# Hydrogen coverage and growth rate in ultrahigh-vacuum CVD of polysilicon

## Problem

Polysilicon is grown on oxide from silane by ultrahigh-vacuum chemical vapour deposition (CVD) at 550 °C, so that $T$ = 823.15 K. The silane pressure at the wafer is $p$ = 0.1 Pa, and the mass of a silane molecule is $m$ = 32 amu. Describe the growing surface by the following model.

- A closed silicon layer already covers the oxide, and time and thickness are counted from this state.
- The surface has $N$ equivalent sites per unit area. A fraction $\theta$ of them, the coverage, carries one hydrogen atom each.
- Silane is an ideal gas with a Maxwell velocity distribution at the wafer temperature, and it reacts at the surface alone.
- Adsorption needs two free sites and proceeds at the rate $Fs(1-\theta)^2$ per unit area. Here $F$ is the incident flux and $s$ is the sticking probability on the bare surface, independent of temperature.
- Each adsorbed molecule adds one atom to the film and at once leaves four H atoms on surface sites.
- Hydrogen desorbs as H₂ and does not return. The loss of H **atoms** per unit area and time is $k_dN\theta$, with $k_d=\nu\exp(-E_d/k_BT)$ and $k_B$ the Boltzmann constant.

The parameters below are assumed round values, so the numerical results belong to this model surface.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Site density | $N$ | 7 × 10¹⁴ cm⁻² |
| Atom density of the film | $n_{\mathrm{Si}}$ | 5 × 10²² cm⁻³ |
| Bare-surface sticking probability | $s$ | 0.002 |
| Desorption prefactor | $\nu$ | 10¹² s⁻¹ |
| Desorption energy | $E_d$ | 2.0 eV |

1. Derive the steady hydrogen coverage and evaluate it.
2. Find the growth rate, its ceiling at this temperature, and the time needed to add 50 nm.
3. Find, to first order, the pressure change and the temperature change that each shift the growth rate by 1%.

## Solution

### 1. Steady coverage

The hydrogen on the surface changes by supply minus loss:

$$N\frac{d\theta}{dt}=4Fs(1-\theta)^2-k_dN\theta .$$

Setting the derivative to zero and dividing by $k_dN$ gives

$$a(1-\theta)^2=\theta,\qquad a=\frac{4Fs}{k_dN}. \tag{1}$$

The pure number $a$ compares the hydrogen supply to a bare surface with the loss from a full one. Equation (1) is the quadratic $a\theta^2-(1+2a)\theta+a=0$. Its two roots are distinct and positive, and their product is 1, so the smaller root is the one between 0 and 1:

$$\boxed{\theta=\frac{1+2a-\sqrt{1+4a}}{2a}} \tag{2}$$

For a Maxwellian gas the flux follows from the Hertz–Knudsen formula, $F=p/\sqrt{2\pi mk_BT}$. With $m$ = 5.31 × 10⁻²⁶ kg and $k_BT$ = 1.14 × 10⁻²⁰ J = 0.0709 eV, the quantities in equation (1) are:

- incident flux, $F$ = 1.62 × 10¹⁷ cm⁻² s⁻¹;
- supply to a bare surface, $4Fs$ = 1.30 × 10¹⁵ cm⁻² s⁻¹;
- rate constant, $k_d$ = 10¹² s⁻¹ × exp(−28.195) = 0.569 s⁻¹;
- loss from a full surface, $k_dN$ = 3.98 × 10¹⁴ cm⁻² s⁻¹.

The units cancel in the ratio, leaving $a$ = 3.26. Equation (2) then gives **$\theta$ = 0.579**.

Linearising the balance about this coverage shows that a small departure decays at the rate $k_d[1+2a(1-\theta)]=k_d\sqrt{1+4a}$. The steady state is therefore stable, with a relaxation time of 0.469 s.

### 2. Growth rate and ceiling

Each adsorbed molecule adds the volume $1/n_{\mathrm{Si}}$ to the film. Using the steady balance to replace the adsorption rate, the thickness grows at

$$\boxed{R=\frac{Fs(1-\theta)^2}{n_{\mathrm{Si}}}=\frac{k_dN\theta}{4n_{\mathrm{Si}}}} \tag{3}$$

By equation (1), $a=\theta/(1-\theta)^2$, so $\theta$ rises steadily towards 1 as $a$, which is proportional to pressure, increases without bound. Hence

$$R=\theta R_{\max},\qquad R_{\max}=\frac{k_dN}{4n_{\mathrm{Si}}}.$$

The ceiling contains neither $F$ nor $s$: four H atoms must leave for each Si atom added, and they cannot leave faster than $k_dN$. Numerically,

$R_{\max}$ = (3.98 × 10¹⁴ cm⁻² s⁻¹)/(4 × 5 × 10²² cm⁻³) = 1.99 × 10⁻⁹ cm/s,

which is **1.19 nm/min**. Multiplying by $\theta$ gives **$R$ = 0.691 nm/min**. Adding 50 nm at this rate takes **72.3 min**.

Ten times the pressure gives $\theta$ = 0.840 and $R$ = 1.00 nm/min. At this temperature no pressure increase can raise the model's rate by more than the factor $1/\theta$ = 1.73.

### 3. Sensitivity to pressure and temperature

Taking logarithms in equation (1) gives $\ln a=\ln\theta-2\ln(1-\theta)$. Differentiating,

$$\beta\equiv\frac{d\ln\theta}{d\ln a}=\frac{1-\theta}{1+\theta}=\frac{1}{\sqrt{1+4a}}, \tag{4}$$

where the last step uses $1+4a=(1+\theta)^2/(1-\theta)^2$. At fixed temperature $R\propto\theta$ and $a\propto p$, so $\beta$ is the reaction order in silane: $\Delta R/R=\beta\,\Delta p/p$ to first order. Here $\beta$ = 0.267.

At fixed pressure, $R\propto k_d\theta$ and $a\propto T^{-1/2}/k_d$. The chain rule gives the apparent activation energy

$$E_{\mathrm{app}}\equiv k_BT^2\frac{\partial\ln R}{\partial T}=(1-\beta)E_d-\tfrac12\beta k_BT. \tag{5}$$

Its value is 1.46 eV, so the rate rises by $E_{\mathrm{app}}/(k_BT^2)$ = 2.50% per kelvin.

A rate shift of 1% thus results from a **pressure change of 3.7%** or a **temperature change of 0.40 K**. By equations (4) and (5), raising the pressure lowers $\beta$ and moves $E_{\mathrm{app}}$ up towards $E_d$. Film thickness then becomes less sensitive to differences in silane pressure across the wafer and more sensitive to differences in temperature.

The growth rates at 525, 550 and 575 °C nearly coincide at low pressure, where the surface is almost bare and $R\propto p$, and fan out at high pressure as each levels off towards its own ceiling $R_{\max}$. The curves show equation (3) with all other parameters unchanged, on logarithmic axes, so their slope is the reaction order $\beta$. The marked pressure of 0.1 Pa lies in the crossover between growth limited by silane supply and growth limited by hydrogen desorption.

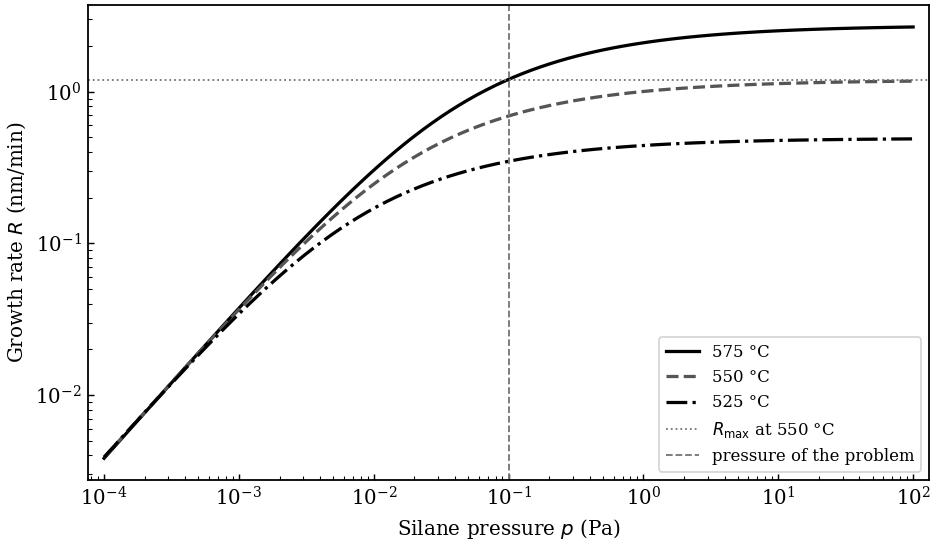

